# Envelope bounds for a transformed potential

**Lecturer:** Today's claim gives energy bounds for $H=-\Delta+V(r)$ in three dimensions, in units where the kinetic energy is $-\Delta$. Suppose $V(r)=g(h(r))$, where $g$ is increasing and $h$ is either $-1/r$ or $r^2$. Let $n=1,2,\dots$ number the levels of fixed angular momentum $l$ from the bottom, and define

$$W_P(r)=\frac{P^2}{r^2}+V(r),\qquad P=\begin{cases} n+l, & h=-1/r,\\ 2n+l-\tfrac12, & h=r^2.\end{cases}$$

Then $\min_r W_P(r)$ is a lower bound to the level $E_{nl}$ if $g$ is convex, and an upper bound if $g$ is concave.

**Student:** That looks suspicious. You have replaced a differential operator by a number over $r^2$. And how can a *minimum* deliver a *lower* bound? If I have many lower bounds, I want the largest.

**Lecturer:** Both objections will be answered by the proof. First, the premises.

1. $V$ is continuous for $r>0$, and $g$ is differentiable, increasing, and convex or concave on the range of $h$.
2. Writing $\psi=u(r)Y_{lm}/r$ turns the energy into the quadratic form
$$q_V[u]=\int_0^\infty\Big(|u'|^2+\frac{l(l+1)}{r^2}|u|^2+V|u|^2\Big)dr .$$
We use it on smooth functions $u$ that vanish outside a compact subset of $(0,\infty)$. It is bounded below relative to $\|u\|^2=\int_0^\infty|u|^2dr$, and the radial operator is its Friedrichs extension. For $l=0$ this imposes $u(0)=0$.
3. The $n$-th level $E_{nl}$ exists as an eigenvalue below the essential spectrum.
4. $W_P$ attains its minimum at some finite $r_*>0$.

## Comparing two potentials

**Student:** Suppose one potential lies below another. Why should the *excited* levels be ordered too? The excited wavefunctions differ.

**Lecturer:** The min–max theorem handles that. Define

$$\mu_n(V)=\inf_{\dim D=n}\ \max_{u\in D,\ \|u\|=1} q_V[u], \tag{1}$$

where $D$ runs over $n$-dimensional spaces of the test functions in premise 2. The theorem says that $\mu_n(V)$ is the $n$-th eigenvalue, counted with multiplicity, if at least $n$ eigenvalues lie below the essential spectrum. Otherwise it is the bottom of the essential spectrum.

Now let $V_1(r)\le V_2(r)$ for every $r>0$. For each test function, $q_{V_1}[u]\le q_{V_2}[u]$. So for each $D$ the maximum with $V_1$ is no larger than the maximum with $V_2$. Taking the infimum over the same collection of spaces gives

$$V_1\le V_2\quad\Longrightarrow\quad \mu_n(V_1)\le\mu_n(V_2). \tag{2}$$

No wavefunction of one problem was inserted into the other.

**Student:** What if $V_2$ grows like $r^2$ while $V_1$ stays bounded? Their operators have different domains.

**Lecturer:** That is why I chose compactly supported test functions. Both forms are finite on them, and both operators are defined from them. Equation (2) therefore covers that case.

## The two solvable problems

**Student:** You still owe me the strange values of $P$.

**Lecturer:** They come from the spectra of $-\Delta+v\,h(r)$ with $v>0$. Start with $h=-1/r$. Set $E=-\kappa^2$ with $\kappa>0$, and write the solution regular at the origin as

$$u=r^{l+1}e^{-\kappa r}f(r),\qquad f=\sum_{k\ge0}c_kr^k,\quad c_0\neq0.$$

Substitution into $-u''+l(l+1)u/r^2-vu/r=-\kappa^2u$ gives

$$f''+2\Big(\frac{l+1}{r}-\kappa\Big)f'+\frac{v-2\kappa(l+1)}{r}f=0.$$

Matching the coefficients of $r^{k-1}$ yields

$$(k+1)(k+2l+2)\,c_{k+1}=\big[2\kappa(k+l+1)-v\big]c_k. \tag{3}$$

**Student:** And you stop the series because polynomials are convenient?

**Lecturer:** No, because normalisation demands it. If the series does not stop, (3) gives $(k+1)c_{k+1}/c_k\to2\kappa$. Beyond some index the coefficients have one sign, and this ratio exceeds $3\kappa/2$. Apart from a polynomial, $|f|$ is then at least a positive constant times $e^{3\kappa r/2}$, so $|u|$ grows at least like $e^{\kappa r/2}$ and is not square integrable. The series must therefore stop at some $k=n-1$, which requires $2\kappa(n+l)=v$:

$$E=-\frac{v^2}{4(n+l)^2},\qquad n=1,2,\dots \tag{4}$$

These values increase with $n$, so $n$ numbers the levels from the bottom.

**Student:** What happened to the second solution near the origin?

**Lecturer:** It behaves as $r^{-l}$. For $l\ge1$ it is not square integrable near zero. For $l=0$ it violates $u(0)=0$.

Now take $h=r^2$ and write $v=\omega^2$ with $\omega>0$. Put

$$u=r^{l+1}e^{-\omega r^2/2}f(r),\qquad f=\sum_{k\ge0}c_kr^{2k}.$$

The radial equation becomes

$$f''+2\Big(\frac{l+1}{r}-\omega r\Big)f'+\big[E-\omega(2l+3)\big]f=0,$$

and the coefficients of $r^{2k}$ give

$$(2k+2)(2k+2l+3)\,c_{k+1}=\big[\omega(4k+2l+3)-E\big]c_k. \tag{5}$$

If this series does not stop, $(k+1)c_{k+1}/c_k\to\omega$. The same argument, with $3\omega/4$ as the eventual lower limit of the ratio, makes $|u|$ grow at least like $e^{\omega r^2/4}$. Stopping at $k=n-1$ gives

$$E=\omega(4n+2l-1)=2\sqrt v\,\big(2n+l-\tfrac12\big). \tag{6}$$

## Writing each spectrum as a minimum

**Student:** I accept (4) and (6), but neither contains $P^2/r^2$.

**Lecturer:** Minimise the function $P^2/r^2+v\,h(r)$. For $h=-1/r$ its derivative is

$$\frac{vr-2P^2}{r^3}.$$

This is negative below $r=2P^2/v$ and positive above, so that point is the unique critical point and the global minimum. The value there is

$$\frac{v^2}{4P^2}-\frac{v^2}{2P^2}=-\frac{v^2}{4P^2}.$$

It equals (4) when $P=n+l$. For $h=r^2$ the derivative is

$$\frac{2(vr^4-P^2)}{r^3},$$

which changes sign once, from negative to positive, at $r^2=P/\sqrt v$. The minimum is $P\sqrt v+P\sqrt v=2P\sqrt v$, which equals (6) when $P=2n+l-\tfrac12$. With the corresponding $P$, both cases therefore read

$$\mu_n(vh)=\min_{r>0}\Big[\frac{P^2}{r^2}+v\,h(r)\Big]. \tag{7}$$

**Student:** So $P^2/r^2$ is not an approximation to the kinetic energy operator?

**Lecturer:** In (7) it is a way of encoding a known spectrum. The variable $r$ in the minimum is a scalar parameter, and no particle has been placed at that radius. Adding a constant to the potential adds the same constant to both sides of (7).

## The tangent potential

**Student:** Now connect this with a $V$ that I cannot solve.

**Lecturer:** Choose a contact radius $t>0$ with $g'(h(t))>0$. Replace the curve $g$ by its tangent line at $h(t)$:

$$V_t(r)=g(h(t))+g'(h(t))\,[h(r)-h(t)]. \tag{8}$$

This is a constant plus a positive multiple of $h(r)$, so (7) gives its levels:

$$\mu_n(V_t)=\min_{r>0}\Big[\frac{P^2}{r^2}+V_t(r)\Big]. \tag{9}$$

A convex function lies on or above its tangents, so $V_t\le V$ if $g$ is convex. A concave function lies on or below them, so $V_t\ge V$ if $g$ is concave. By (2),

$$g\text{ convex: }\mu_n(V_t)\le E_{nl},\qquad g\text{ concave: }\mu_n(V_t)\ge E_{nl}. \tag{10}$$

**Student:** That is one bound for each $t$. Here is my objection again: in the convex case you should *maximise* over $t$.

**Lecturer:** Yes, and the maximum over $t$ turns out to equal the minimum over $r$ of a different function. Take $t=r_*$, the point where $W_P$ is smallest. Since $W_P'(r_*)=0$,

$$g'(h(r_*))\,h'(r_*)=\frac{2P^2}{r_*^3}>0.$$

Both choices of $h$ have $h'>0$, so the slope $g'(h(r_*))$ is positive and (9) applies. From (8),

$$V_{r_*}(r_*)=V(r_*),\qquad V_{r_*}'(r_*)=V'(r_*).$$

Hence $P^2/r^2+V_{r_*}(r)$ also has zero derivative at $r_*$. We showed that such a function has one critical point, which is its global minimum. Therefore

$$\mu_n(V_{r_*})=\frac{P^2}{r_*^2}+V(r_*)=\min_{r>0}W_P(r). \tag{11}$$

Combining (10) and (11) proves the result:

$$\boxed{\begin{aligned} g\text{ convex:}\quad &E_{nl}\ge\min_{r>0}\Big[\frac{P^2}{r^2}+V(r)\Big],\\ g\text{ concave:}\quad &E_{nl}\le\min_{r>0}\Big[\frac{P^2}{r^2}+V(r)\Big].\end{aligned}} \tag{12}$$

**Student:** You picked $t=r_*$. Could another tangent do better?

**Lecturer:** Suppose $g$ is convex. For any permitted $t$, $V_t\le V$ makes the right side of (9) no larger than $\min_rW_P$. No tangent beats $r_*$, and $r_*$ attains that value. If $g$ is concave, $V_t\ge V$ reverses the inequality: every tangent bound is at least $\min_rW_P$, and again $r_*$ attains it. Thus

$$\min_rW_P(r)=\begin{cases}\max_t\mu_n(V_t), & g\text{ convex},\\ \min_t\mu_n(V_t), & g\text{ concave}.\end{cases}$$

Your instinct about the largest lower bound was right. It concerned $t$, while the minimum in (12) concerns $r$.

## The soft-core impurity

**Student:** Let me try a potential that is finite at the centre:

$$V(r)=-\frac{Z}{\sqrt{r^2+a^2}},\qquad Z,a>0.$$

Is it convex or concave?

**Lecturer:** As a function of which variable? Try $h=-1/r$ first, so $h<0$.

**Student:** Then $r=-1/h$, and

$$g(h)=\frac{Zh}{\sqrt{1+a^2h^2}},\qquad g'(h)=\frac{Z}{(1+a^2h^2)^{3/2}},\qquad g''(h)=-\frac{3Za^2h}{(1+a^2h^2)^{5/2}}.$$

Because $h$ is negative, $g''$ is positive. It is convex, so I get a lower bound.

**Lecturer:** Now use $h=r^2$.

**Student:** This time $h>0$ and

$$g(h)=-\frac{Z}{\sqrt{h+a^2}},\qquad g'(h)=\frac{Z}{2(h+a^2)^{3/2}},\qquad g''(h)=-\frac{3Z}{4(h+a^2)^{5/2}}.$$

So it is increasing but concave. The same potential gives an upper bound!

**Lecturer:** That puts each level between two numbers:

$$\min_r\Big[\frac{(n+l)^2}{r^2}+V(r)\Big]\le E_{nl}\le\min_r\Big[\frac{(2n+l-\frac12)^2}{r^2}+V(r)\Big]. \tag{13}$$

**Student:** Not so fast. Premises 3 and 4 asked for an eigenvalue and a minimum. Do we have them?

**Lecturer:** The stationarity condition for $W_P$ is

$$-\frac{2P^2}{r^3}+\frac{Zr}{(r^2+a^2)^{3/2}}=0
\quad\Longleftrightarrow\quad
r\Big(1+\frac{a^2}{r^2}\Big)^{-3/2}=\frac{2P^2}{Z}. \tag{14}$$

The left side of the second form increases strictly from $0$ to $\infty$, so there is one solution $r_*$. The derivative of $W_P$ is negative below it and positive above it, so $r_*$ is the global minimum. Equation (14) also gives

$$\frac{P^2}{r_*^2}=\frac{Zr_*^2}{2(r_*^2+a^2)^{3/2}},$$

and hence

$$\min_rW_P=\frac{Zr_*^2-2Z(r_*^2+a^2)}{2(r_*^2+a^2)^{3/2}}
=-\frac{Z(r_*^2+2a^2)}{2(r_*^2+a^2)^{3/2}}<0. \tag{15}$$

For the eigenvalue, note that $V$ is bounded and tends to zero at infinity. By Weyl's theorem the essential spectrum is $[0,\infty)$. The comparison (2) with the oscillator tangent gives $\mu_n(V)\le\min_rW_P<0$ before we assume that an eigenvalue exists. By min–max, $\mu_n(V)$ is then an eigenvalue. This holds for every $n$ and $l$, so premise 3 is satisfied.

**Student:** Could the two ends of (13) cross?

**Lecturer:** No. The upper $P$ exceeds the lower one by $n-\tfrac12>0$. At each $r$, $W_P(r)$ increases with $P$. Evaluating the function with the smaller $P$ at the minimiser belonging to the larger $P$ shows that its minimum is strictly lower.

## One number for a smeared donor

**Student:** Give me an energy in meV.

**Lecturer:** Take a model doped semiconductor with one electron bound to a singly charged, smeared donor. We assume an isotropic effective mass $m=$ 0.2 $m_e$, a relative permittivity $\varepsilon=$ 10, and a smearing length $a=$ 2 nm. Energies are measured from the conduction-band edge. In SI units,

$$H_{\rm phys}=-\frac{\hbar^2}{2m}\Delta-\frac{e^2}{4\pi\varepsilon_0\varepsilon\sqrt{r^2+a^2}}.$$

Set $r=a\rho$ and take out the energy $K=\hbar^2/(2ma^2)$:

$$H_{\rm phys}=K\Big[-\Delta_\rho-\frac{\zeta}{\sqrt{\rho^2+1}}\Big],\qquad
\zeta=\frac{e^2}{4\pi\varepsilon_0\varepsilon\,aK}.$$

The inputs give $K=$ 47.6 meV and $\zeta=$ 1.51. In (14) and (15) we therefore replace $Z$ by $\zeta$, $a$ by $1$, and $r$ by $\rho$.

**Student:** For the ground state $n=1$, $l=0$, so $P=1$ below and $P=\tfrac32$ above.

**Lecturer:** Solving (14) for each, then multiplying (15) by $K$, gives:

| Bound | $P$ | $\rho_*$ | Energy (meV) |
|---|---|---|---|
| Lower, from $h=-1/r$ | $1$ | 1.91 | −20.3 |
| Upper, from $h=r^2$ | $\tfrac32$ | 3.38 | −11.0 |

**Student:** I would like a check that does not use tangents.

**Lecturer:** Put the radial equation on a mesh $\rho_j=jd$ with $d=$ 0.2 and $j=1,\dots,N$, where $N=$ 120. Set $u_0=u_{N+1}=0$ and replace $-u''$ by $(2u_j-u_{j-1}-u_{j+1})/d^2$. The lowest eigenvalue of the resulting matrix, multiplied by $K$, is −16.8 meV. This numerical estimate falls between the two bounds.

The lower-bound curve has its maximum at $t/a=$ 1.91, while the upper-bound curve has its minimum at $t/a=$ 3.38; these are the two energies in the table. Each curve shows the ground-state energy of the tangent potential $V_t$ against its contact radius $t$, with $m=$ 0.2 $m_e$, $\varepsilon=$ 10 and $a=$ 2 nm held fixed. The horizontal line is the mesh estimate, which lies in the gap between the curves.

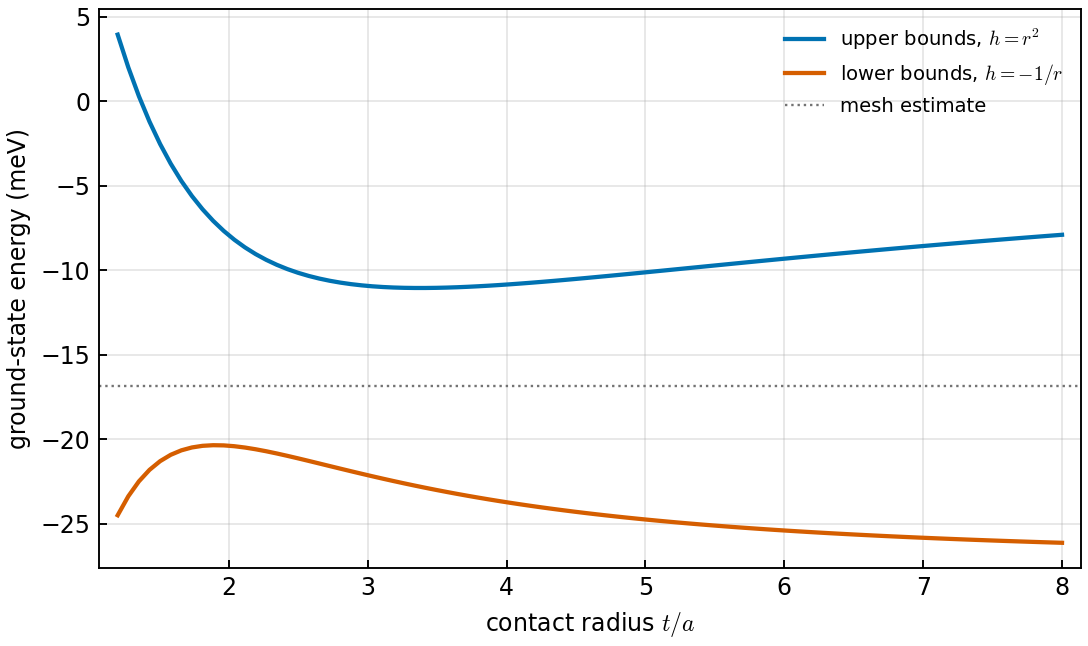

**Student:** So the mesh supplies an estimate, while the tangents prove the interval.

**Lecturer:** Yes. For this model, the ground-state energy satisfies

$$E_{\rm lower}\le E_{10}\le E_{\rm upper},$$

with $E_{\rm lower}=$ −20.3 meV and $E_{\rm upper}=$ −11.0 meV, to the figures printed.